# The generalised Planck law and the van Roosbroeck–Shockley rate

The absorption coefficient of a semiconductor, together with its refractive index, temperature and quasi-Fermi-level splitting, fixes its spontaneous emission spectrum. We derive this relation for the volume, carry it to the surface of a layer, and integrate it to obtain the radiative recombination coefficient $B$.

## Premises and notation

$E$ is the photon energy, $h$ Planck's constant, $c$ the vacuum speed of light, $k$ Boltzmann's constant and $T$ the temperature.

1. **Medium.** The material is homogeneous, isotropic and non-magnetic, with a refractive index $n_r$ independent of $E$. Its absorption coefficient is small compared with the optical wave number, so light is described by plane-wave modes travelling at $v=c/n_r$.
2. **Carriers.** Independent electrons occupy an upper group of states (the conduction band and its tail) and a lower group (the valence band and its tail). Each group has a Fermi–Dirac distribution over the state energy $\varepsilon$, at the common temperature $T$ but with its own quasi-Fermi level:
$$f_{c,v}(\varepsilon)=\frac{1}{\exp[(\varepsilon-\mu_{c,v})/kT]+1},\qquad \Delta\mu=\mu_c-\mu_v .$$
3. **Transitions.** Light is absorbed and emitted by one-photon transitions between the two groups, at rates given by Fermi's golden rule. There is no other absorption and no scattering.

The intensity absorption coefficient $\alpha(E)$ is positive for attenuation. It is the net coefficient, stimulated emission included, **at the operating value of $\Delta\mu$**. All spectra count photons per unit photon energy.

## Step 1: Count the photon modes

A photon of energy $E$ has wave number $q=2\pi n_rE/(hc)$ in the medium. Per unit volume, each polarisation has one mode in a wave-vector volume $(2\pi)^3$. With two polarisations, the number of modes per volume and energy is

$$D(E)=2\,\frac{4\pi q^2}{(2\pi)^3}\,\frac{dq}{dE}=\frac{8\pi n_r^3E^2}{h^3c^3}.\tag{1}$$

## Step 2: Write the rate equation for one mode

Let $j$ label a pair of states, an upper one at $\varepsilon_c$ and a lower one at $\varepsilon_v$, with spacing $E_j=\varepsilon_c-\varepsilon_v$. Emission requires the upper state to be full and the lower one empty. Absorption requires the reverse.

By the golden rule, a mode with mean photon number $N$ gains photons at the rate $(N+1)w_e$ and loses them at the rate $Nw_a$, where

$$w_e=\sum_jW_j\,f_c(1-f_v)\,\delta(E-E_j),\qquad w_a=\sum_jW_j\,f_v(1-f_c)\,\delta(E-E_j).$$

The weight $W_j$ contains the squared matrix element. It is the same in both sums because the interaction is Hermitian. By isotropy, $w_e$ and $w_a$ do not depend on the direction or polarisation of the mode. The balance is

$$\frac{dN}{dt}=w_e-(w_a-w_e)N.\tag{2}$$

The first term is spontaneous emission. The second attenuates a beam, which covers a path $ds=v\,dt$ in the time $dt$, so

$$\alpha(E)=\frac{w_a-w_e}{v}.\tag{3}$$

## Step 3: Eliminate the matrix elements

A Fermi–Dirac function satisfies $(1-f)/f=\exp[(\varepsilon-\mu)/kT]$. For any pair with $E_j=E$, therefore,

$$\frac{f_v(1-f_c)}{f_c(1-f_v)}=\exp\!\left[\frac{(\varepsilon_c-\mu_c)-(\varepsilon_v-\mu_v)}{kT}\right]=e^{x},\qquad x\equiv\frac{E-\Delta\mu}{kT}.$$

This ratio is the same for every pair at that photon energy, whether its states lie in a band or in a tail. It can be taken out of the sum, giving $w_a=e^xw_e$. Equation (3) then yields

$$w_e=v\,\alpha\,N_B,\qquad N_B\equiv\frac{1}{e^x-1}.\tag{4}$$

The spontaneous emission rate per volume and energy is the mode density times the rate per mode, $r_{sp}=Dw_e$. Inserting (1) and (4), with $v=c/n_r$, gives the **generalised Planck law**:

$$\boxed{r_{sp}(E)=\frac{8\pi n_r^2E^2}{h^3c^2}\,\frac{\alpha(E)}{\exp[(E-\Delta\mu)/kT]-1}}\tag{5}$$

## Step 4: Find the condition for gain

Using $w_a=e^xw_e$ in (3) gives

$$\alpha=\frac{w_e}{v}\left(e^x-1\right).\tag{6}$$

Wherever transitions exist, $w_e$ is positive, so $\alpha$ has the sign of $E-\Delta\mu$. The material absorbs for $E>\Delta\mu$, is transparent at $E=\Delta\mu$, and has **gain for $E<\Delta\mu$**.

In the gain region both $\alpha$ and the denominator of (5) are negative, so $r_{sp}$ stays positive. At $E=\Delta\mu$ the zero of $\alpha$ cancels the zero of the denominator, and $r_{sp}=Dw_e$ stays finite. This cancellation requires $\alpha$ to be taken at the operating $\Delta\mu$.

## Step 5: Carry the emission through the surface

We add premises for the geometry. A planar layer of thickness $d$ has uniform $T$ and $\Delta\mu$, a perfect mirror behind it and vacuum in front. The front interface is lossless and specular, and by reciprocity its reflectance $\rho$ for a given ray and polarisation is the same from both sides. Successive passes add in intensity, without interference.

Dividing (2) by $v$ and using (3) and (4) gives the change of photon number along a ray:

$$\frac{dN}{ds}=\alpha\,(N_B-N).$$

A ray at internal angle $\theta_i$ to the normal travels $2d/\cos\theta_i$ to the mirror and back. Integration over this path turns a starting value $N$ into $\tau N+(1-\tau)N_B$, where $\tau=\exp(-2\alpha d/\cos\theta_i)$.

Let $N_f$ be the photon number arriving at the front from inside. With no incident light, the reflected part $\rho N_f$ starts the next round trip. A steady state is reached if $\rho\tau<1$, which we require, and it obeys $N_f=\rho\tau N_f+(1-\tau)N_B$. The transmitted part is

$$(1-\rho)N_f=\frac{(1-\rho)(1-\tau)}{1-\rho\tau}\,N_B.\tag{7}$$

Now send a beam in along the reversed ray. A fraction $\rho$ is reflected at once, and a fraction $(1-\rho)^2\tau(\rho\tau)^m$ leaves after $m+1$ round trips. Summing the geometric series gives the absorptance

$$A=1-\rho-\frac{(1-\rho)^2\tau}{1-\rho\tau}=\frac{(1-\rho)(1-\tau)}{1-\rho\tau}.$$

Comparison with (7) shows that the transmitted photon number is $AN_B$.

To turn this into a flux, note that modes in the internal solid angle $d\Omega_i$ carry through unit area, per unit energy,

$$Dv\,AN_B\cos\theta_i\,\frac{d\Omega_i}{4\pi}=\frac{2n_r^2E^2}{h^3c^2}\,AN_B\cos\theta_i\,d\Omega_i ,$$

with $A$ averaged over the two polarisations. Snell's law, $n_r\sin\theta_i=\sin\theta$, relates $\theta_i$ to the external angle $\theta$. Squaring and differentiating it gives $n_r^2\cos\theta_i\,d\Omega_i=\cos\theta\,d\Omega$, which removes the factor $n_r^2$.

The integral of $\cos\theta\,d\Omega$ over the outer hemisphere is $\pi$, so the angle-averaged absorptance is $a(E)=\pi^{-1}\int A\cos\theta\,d\Omega$. The **external photon flux** per area and energy is then

$$\boxed{\phi(E)=a(E)\,\frac{2\pi E^2}{h^3c^2}\,\frac{1}{\exp[(E-\Delta\mu)/kT]-1}}\tag{8}$$

For $a=1$ and $\Delta\mu=0$, this is Planck's black-body flux.

## Step 6: Integrate to obtain the recombination coefficient

Each emitted photon removes one electron–hole pair, so the spontaneous recombination rate per volume is $R_{sp}=\int r_{sp}\,dE$. At equilibrium, with $\Delta\mu=0$ and absorption coefficient $\alpha_{eq}$, this is the **van Roosbroeck–Shockley rate**:

$$R_0=\frac{8\pi n_r^2}{h^3c^2}\int_0^\infty\frac{E^2\,\alpha_{eq}(E)}{e^{E/kT}-1}\,dE.\tag{9}$$

We now add two premises. The energies and weights of the states do not change with injection. The carriers are non-degenerate, meaning $f_c\ll1$ and $1-f_v\ll1$ for all states, tails included, both at equilibrium and in operation.

To leading order, $w_a$ then equals $v\alpha_0$, where $\alpha_0\equiv v^{-1}\sum_jW_j\,\delta(E-E_j)$ is independent of $\Delta\mu$. Since $w_e=e^{-x}w_a\ll w_a$, both $\alpha$ and $\alpha_{eq}$ reduce to $\alpha_0$, and

$$r_{sp}=\frac{8\pi n_r^2E^2}{h^3c^2}\,\alpha_0\,e^{-E/kT}\,e^{\Delta\mu/kT},\qquad R_{sp}=R_0\,e^{\Delta\mu/kT}.\tag{10}$$

In the same limit the electron and hole densities are $n=N_ce^{-(E_c-\mu_c)/kT}$ and $p=N_ve^{-(\mu_v-E_v)/kT}$. Here $E_c$ and $E_v$ are the band edges, and $N_c$ and $N_v$ are the Boltzmann-weighted densities of states, tails included. With $E_g=E_c-E_v$, their product is

$$np=n_i^2\,e^{\Delta\mu/kT},\qquad n_i^2=N_cN_v\,e^{-E_g/kT}.$$

Eliminating $\Delta\mu$ from (10) gives

$$\boxed{R_{sp}=B\,np,\qquad B=\frac{R_0}{n_i^2}}\tag{11}$$

If the radiation inside the material is thermal at $T$, it is absorbed at the rate $\int Dv\,\alpha_0\,(e^{E/kT}-1)^{-1}dE=R_0$. The net radiative rate is then $B(np-n_i^2)$.

## Numerical illustration: an absorber with an Urbach tail

We take a model of a Cu(In,Ga)Se₂-type thin-film absorber. All its parameters are assumed, so the results belong to the model and are not properties of the compound.

| Assumed parameter | Value |
|---|---|
| Gap $E_g$ | 1.15 eV |
| Urbach energy $E_U$ | 15 meV |
| Lower end of the tail $E_{\min}$ | 0.9 eV |
| Absorption coefficient at the gap $\alpha_g$ | 5000 cm⁻¹ |
| Refractive index $n_r$ | 3 |
| Effective densities of states $N_c=N_v$ | 3 × 10¹⁸ cm⁻³ |
| Thickness $d$ | 2000 nm |

**Absorption.** We assume an exponential tail joined to a square-root edge with continuous value and slope, and $\alpha_0=0$ below $E_{\min}$:

$$\alpha_0(E)=\begin{cases}\alpha_g\exp[(E-E_g)/E_U], & E_{\min}\le E\le E_g,\\ \alpha_g\sqrt{1+2(E-E_g)/E_U}, & E>E_g.\end{cases}$$

The layer is taken as undoped, with mirror-symmetric bands, and each transition joins two states placed symmetrically about midgap. Neutrality, $n=p$, then places the quasi-Fermi levels symmetrically too, so $f_c=1-f_v=1/(e^{x/2}+1)$. Equation (3) becomes

$$\alpha=\alpha_0\,(f_v-f_c)=\alpha_0\tanh(x/4).\tag{12}$$

**Optics.** We assume $\rho=0$ for rays within the escape cone. With $u=\cos\theta_i$, the cone is $u>u_c=\sqrt{1-1/n_r^2}$. Writing $z=2\alpha d$,

$$a=2n_r^2\int_{u_c}^1u\left(1-e^{-z/u}\right)du=1-2n_r^2\left[\mathrm{E}_3(z)-u_c^2\,\mathrm{E}_3(z/u_c)\right],\tag{13}$$

where $\mathrm{E}_3(z)=\int_0^1u\,e^{-z/u}\,du$ is an exponential integral.

**Equilibrium.** At $T$ = 300 K, where $kT$ = 25.9 meV, equation (9) gives $R_0$ = 9.93 × 10⁷ cm⁻³ s⁻¹. With $n_i$ = 6.57 × 10⁸ cm⁻³, equation (11) gives $B$ = 2.30 × 10⁻¹⁰ cm³ s⁻¹.

**Emission.** At $\Delta\mu$ = 0.7 eV, which is below $E_{\min}$, no transition has gain. Equations (5), (8), (12) and (13) give:

| $E$ (eV) | $\alpha$ (cm⁻¹) | $a$ | $r_{sp}$ (cm⁻³ s⁻¹ eV⁻¹) | $\phi$ (cm⁻² s⁻¹ eV⁻¹) |
|---|---|---|---|---|
| 1.05 | 6.35 | 0.00261 | 3.28 × 10¹⁹ | 3.75 × 10¹⁴ |
| 1.10 | 178 | 0.0708 | 1.46 × 10²⁰ | 1.61 × 10¹⁵ |
| 1.15 | 5000 | 0.872 | 6.48 × 10²⁰ | 3.14 × 10¹⁵ |
| 1.20 | 1.38 × 10⁴ | 0.997 | 2.83 × 10²⁰ | 5.65 × 10¹⁴ |

In the tail, (10) varies as $E^2\exp[E(1/E_U-1/kT)]$. Because $E_U<kT$ here, the emission falls towards lower energies.

Integrating (5) gives $R_{sp}$ = 5.70 × 10¹⁹ cm⁻³ s⁻¹, of which 38 % is emitted below $E_g$. This rate lies 0.045 % below the non-degenerate result $Bnp$, evaluated with $n=p=n_ie^{\Delta\mu/2kT}$ = 4.98 × 10¹⁴ cm⁻³.

Integrating (8) gives an external flux of 2.87 × 10¹⁴ cm⁻² s⁻¹, or 2.5 % of the photons generated per unit area, $R_{sp}d$. The rest are reabsorbed in the layer. Since $1-e^{-z/u}\le z/u$, equation (13) implies $a\le4n_r^2\alpha d\,(1-u_c)$. The escaping fraction is therefore bounded by $1-u_c$ = 5.7 %.

The photon flux per unit energy that escapes, $\phi$, is plotted with the generated spectrum $r_{sp}d$ and the bound $(1-u_c)r_{sp}d$, for $T$ = 300 K, $\Delta\mu$ = 0.7 eV and $d$ = 2000 nm. Deep in the tail, almost every photon emitted into the escape cone leaves the layer, so $\phi$ follows the bound. Near and above $E_g$ = 1.15 eV the absorptance saturates and reabsorption pulls $\phi$ below the bound, so the escaping spectrum peaks at a lower energy than the generated one.

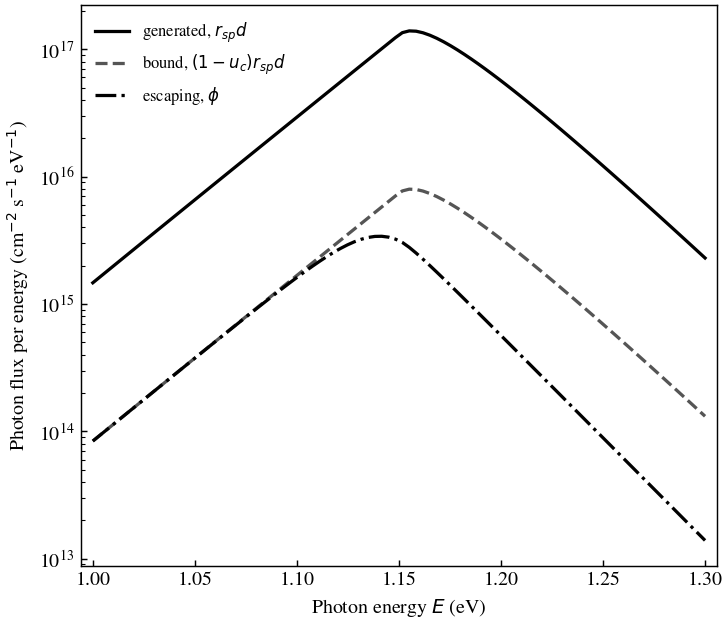

**Gain.** Raising the splitting to 1.2 eV makes the bulk coefficient (12) negative between $E_{\min}$ and $\Delta\mu$. At $E=E_g$ the gain coefficient $-\alpha$ is 2250 cm⁻¹, while (5) gives the positive rate $r_{sp}$ = 1.24 × 10²⁸ cm⁻³ s⁻¹ eV⁻¹. The upper state of this transition has occupation $f_c$ = 0.72, so the non-degenerate premise of Step 6 is not met. Equation (10) would overstate the emission at this energy by the factor $(1+e^{-x/2})^2$ = 13.2.